Loss of a floating surfactant by layerwise incorporation: In on growing Cu(100)

Lecturer: In floats on a Cu(100) surface with initial coverage θ0, counted in monolayers. While each Cu layer grows, a fraction p of the floating In is carried up by exchange, and q = 1 − p is sealed in. The premises are complete layers, one p for all layers and coverages with 0 < p < 1, no fresh In, no evaporation, and no return of sealed atoms.

Each layer multiplies the floating coverage by p, so after n layers

θ_n = θ0 p^n.

Layer n therefore traps θ_(n−1) − θ_n = θ0 (1 − p) p^(n−1).

Student: Everything there is a pure number. Where does a decay length come from?

Lecturer: From the layer spacing a, the one length in the model. Dimensional analysis gives λ = a f(p). Setting z = na and p^n = exp(−z/λ) fixes the function:

λ = −a/ln p.

Coverage θ0 scales every trapped amount and drops out of λ, so it has no crossover of its own.

Student: If a fraction q is lost per layer, why isn't the length simply a/q?

Lecturer: That is a different length. The mean number of the trapping layer is Σ n q p^(n−1) = 1/q, so a/q is the mean trapping depth if layer n is given depth na. To compare the two for small q, expand −ln(1 − q) = q + q²/2 + q³/3 + … and invert:

λ/a = 1/q − 1/2 − q/12 − …

The leading correction makes λ shorter than the mean depth by half a layer.

Student: And for small p? Then λ is less than one layer, which sounds meaningless.

Lecturer: The coverage is defined at completed layers, and the exponential joins those points. λ falls below a when p < 1/e. I take λ = a as the crossover between poor and good floating. As p → 0, layer 1 traps θ0(1 − p) and layer 2 traps θ0(p − p²), while λ/a = 1/ln(1/p) goes to zero logarithmically.

Student: Film thickness must matter too.

Lecturer: After N layers the total trapped is θ0(1 − p^N). For Nq ≪ 1 this is

θ0 [Nq − N(N − 1)q²/2 + …],

which is linear in N at leading order. For Na ≫ λ it approaches θ0, with a deficit θ0 exp(−Na/λ). The crossover is Na = λ, where a fraction 1/e still floats.

Student: But nobody sets p on a deposition controller. I set temperature and rate.

Lecturer: Then p needs a kinetic model. Let each covered In atom have one time window τ, the growth time of a layer, in which to exchange upward at a constant rate k. An atom that fails is sealed. The chance of failure is exp(−kτ), so with x = kτ

q = exp(−x), p = 1 − exp(−x), λ/a = −1/ln(1 − exp(−x)).

The four quantities λ, a, k and τ contain two dimensions, length and time. That leaves two groups, λ/a and kτ, as the formula shows.

Student: What are the two ends in x?

Lecturer: For large x, put q = exp(−x) into the earlier series:

λ/a = exp(x) − 1/2 − exp(−x)/12 − …

At leading order, doubling τ squares λ/a. For small x, p = x − x²/2 + …, so with L = ln(1/x)

a/λ = L + x/2 − …, and λ/a = 1/L − x/(2L²) + …

The crossover λ = a lies at x_c = −ln(1 − 1/e) = 0.459.

Student: Now put temperature in.

Lecturer: Take k = ν exp(−E/k_BT), so x = ντ exp(−E/k_BT). Setting x = x_c gives

T_c = E/[k_B ln(ντ/x_c)].

At fixed T the same condition gives a crossover barrier E_c = k_BT ln(ντ/x_c), and a crossover window τ_c = x_c/k. The prefactor ν enters through the product ντ, so at fixed τ its crossover is ν_c = (x_c/τ) exp(E/k_BT).

In the cold limit L = E/k_BT − ln(ντ). When k_BT ln(ντ) ≪ E as well,

λ/a ≈ (k_BT/E)[1 + (k_BT/E) ln(ντ)].

On the warm side λ grows as the exponential of an exponential.

Student: Give me numbers, and say which ones you invented.

Lecturer: The layer time is given as τ = 10 s. The spacing a = 0.18 nm and the barrier E = 0.80 eV are assumed. I also assume ν = k_BΘ/h, with the Debye temperature Θ = 343 K of Cu (compiled value, Wikipedia). This gives ν = 7.15 × 10¹² s⁻¹. The results belong to this model:

T = 260 K: x = 0.0222, q = 0.978, λ/a = 0.262, λ = 0.0472 nm
T = 280 K: x = 0.285, q = 0.752, λ/a = 0.717, λ = 0.129 nm
T = 300 K: x = 2.60, q = 0.0744, λ/a = 12.9, λ = 2.33 nm
T = 310 K: x = 7.05, q = 8.67 × 10⁻⁴, λ/a = 1150, λ = 208 nm

The crossover temperature is T_c = 284 K, between the second and third lines. At 300 K the other crossovers are E_c = 0.845 eV, τ_c = 1.77 s and ν_c = 1.26 × 10¹² s⁻¹.

How abruptly does good floating set in as the growth temperature rises? The plot shows λ/a on a logarithmic scale against T, with τ = 10 s, E = 0.80 eV and Θ = 343 K held fixed. The curve passes λ = a at T_c and keeps steepening, so that most of the rise in λ/a, up to 1150 at 310 K, comes above the crossover.

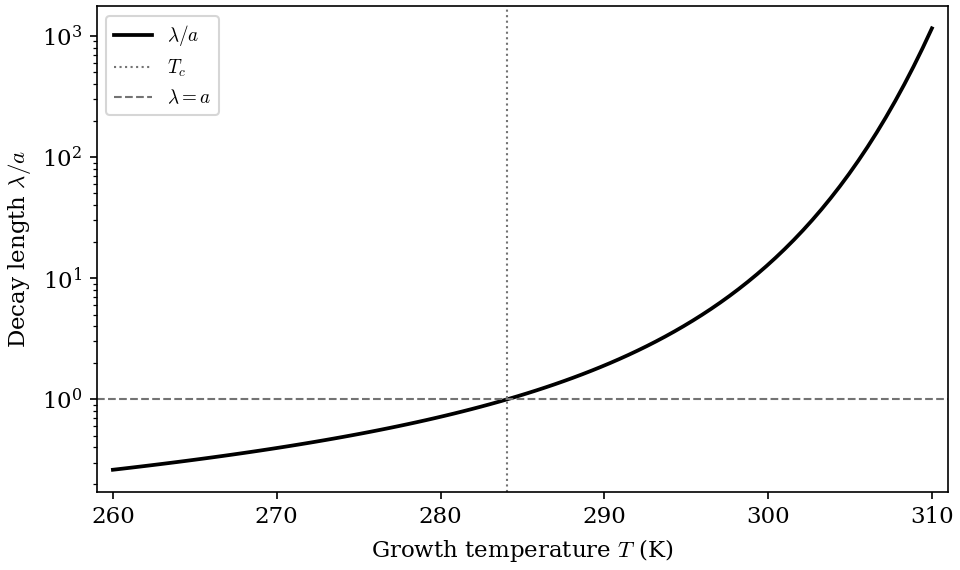

Student: That is a violent dependence on temperature. Did you make an arithmetic slip?

Lecturer: Differentiate and see:

d ln λ/d ln T = [q/(p ln(1/p))] · x · E/(k_BT).

The bracket tends to 1 + q/2 for small q. The factor E/k_BT is the usual Arrhenius sensitivity of k, and x multiplies it because dx = x d ln k at fixed τ. At 300 K the logarithmic slope is 83.6.

Student: Do the short formulas hold up at that temperature?

Lecturer: There 1/q − 1/2 gives λ/a = 12.943, against 12.936 from the full expression. At 260 K the small-x form 1/L − x/(2L²) gives 0.26198, against 0.26198.

Student: Suppose I start with θ0 = 0.5 monolayer at 300 K and grow 20 layers. What is left?

Lecturer: The first layer traps 0.0372 monolayer. After 20 layers, 0.107 monolayer floats and 0.393 monolayer is buried.

Student: I would rather keep a fraction f afloat through N layers. How hot must I grow?

Lecturer: Require p^N = f. Then q = 1 − f^(1/N), and the necessary x is

x_f = −ln[1 − f^(1/N)] = ln[N/ln(1/f)] + ln(1/f)/(2N) + …

for N ≫ ln(1/f). The temperature follows from T_f = E/[k_B ln(ντ/x_f)]. For f = 0.9 and N = 100, x_f = 6.86 and T_f = 309.7 K.

Student: So a film ten times thicker does not need ten times the exchange rate?

Lecturer: No. At leading order x_f rises by ln 10. At fixed τ, the required rate k = x_f/τ therefore grows with the logarithm of the number of layers.